# Weak edges in a layered oxide

A transistor's gate oxide can be modelled as vertical columns of 1 nm cells. Stress makes cells defective at random, and the device breaks down when every cell in one column is defective. Suppose that each cell in an edge column is $r$ times as likely to be defective as an interior cell, and that edge columns make up a fraction $f$ of the total. The maps show which region supplies more first breakdowns, calculated for defects that are still rare at failure: purple for the edge, orange for the interior.

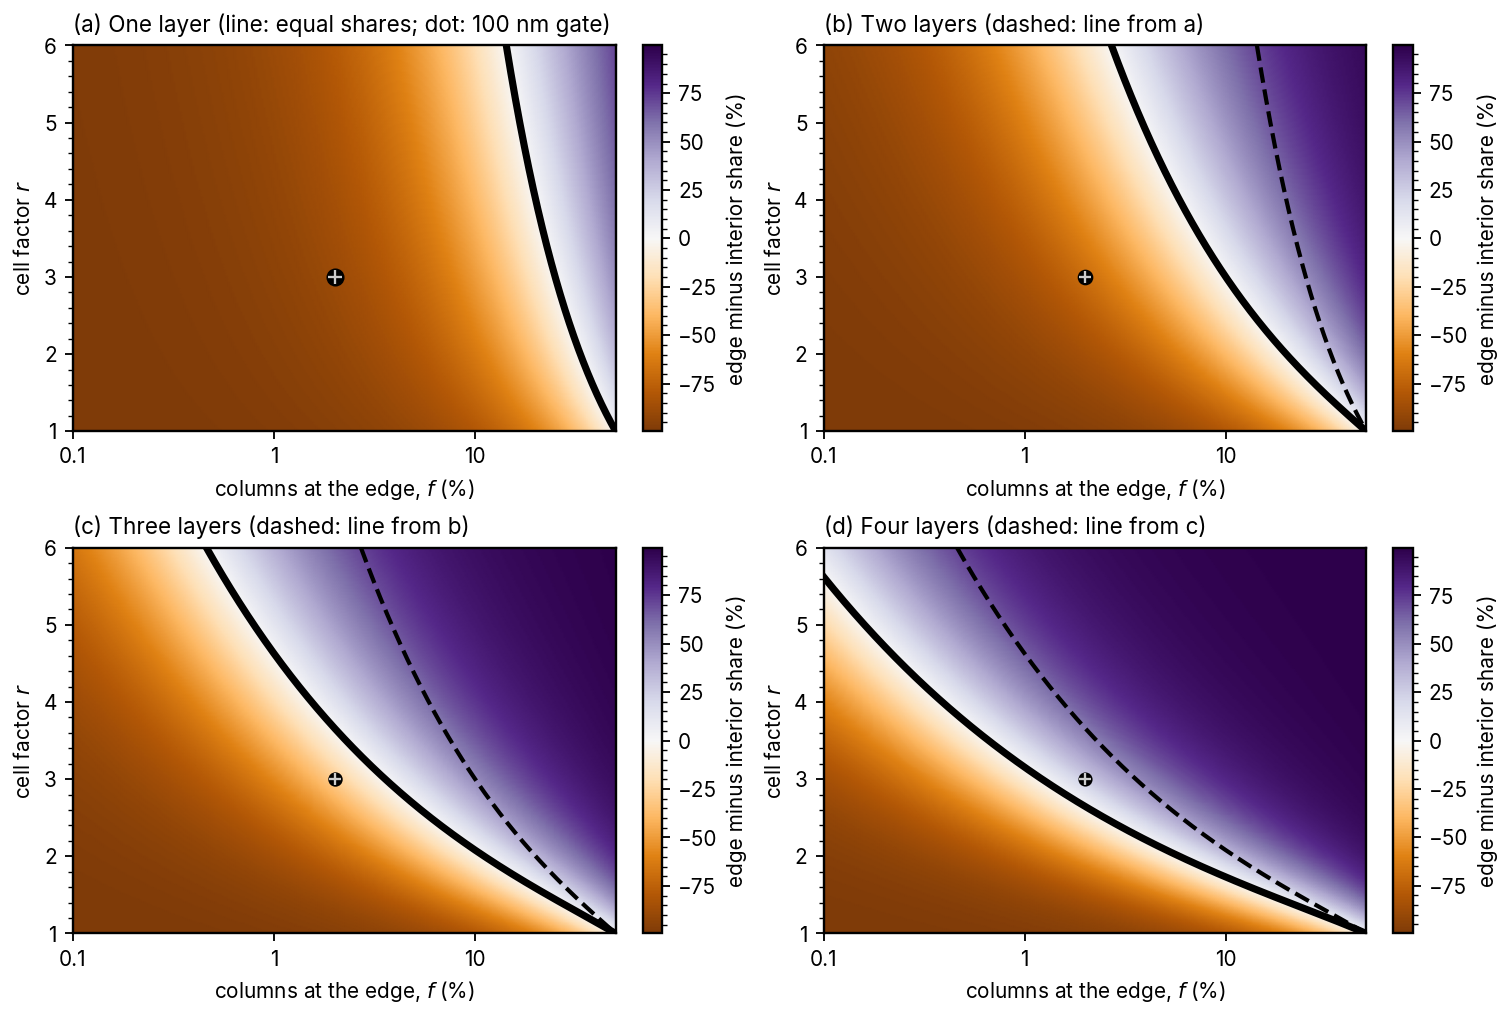

**1. In panel (a), why does the solid line end at the lower right corner?**

At $r=1$ edge cells are ordinary, so equal shares require equal numbers of columns: $f=50\%$. Higher up, fewer edge columns suffice, because each carries $r$ times the risk. The line is therefore $rf=1-f$.

**2. Follow the height $r=3$ in panel (b) from the dashed line to the solid one. What has the second layer done?**

The dashed line crosses at 25%, or three interior columns per edge column. At the solid line there are nine. A column now needs two defects, and the edge is favoured threefold in each, so the factors multiply. For $n$ layers, balance means

$$r^n=\frac{1-f}{f}.$$

**3. The dot never moves. Why does its side of the line change?**

It marks a gate 100 nm long with one edge row on each side, so $f=2\%$ and there are 49 interior columns per edge column. The assumed cell factor of 3 gives column factors of 3, 9, 27 and 81 in the four panels. The dot changes sides when this sequence passes 49.

This verdict depends on strictly vertical paths. If four-layer paths may also step sideways, the edge share falls from 62% to below 20%.

**4. How well must $r$ be known to trust the verdict in panel (d)?**

Drop straight down from the dot to the solid line: you land near $r=2.65$, about 12% lower. The fourth power turns that small change into a 40% loss of edge risk, since $0.88^4\approx0.60$. The edge's lead of $81/49\approx1.65$ is then used up. An uncertainty that looks modest for one cell can decide the result for a column.

**5. Could a measured edge share, with $f$ known, reveal $r$ if the number of layers were unknown?**

Note the tint around the dot in (d). In (c), climb vertically from the dot until you meet the same tint, and cube the $r$ you read there. The result should be roughly 80, close to $3^4$. Three layers of weaker edge cells thus imitate four layers of less weak ones.

Gates with other values of $f$ would not separate the two cases, because the share depends only on $f$ and the product $r^n$. An independent thickness measurement would: it fixes $n$, and the $n$th root then gives $r$.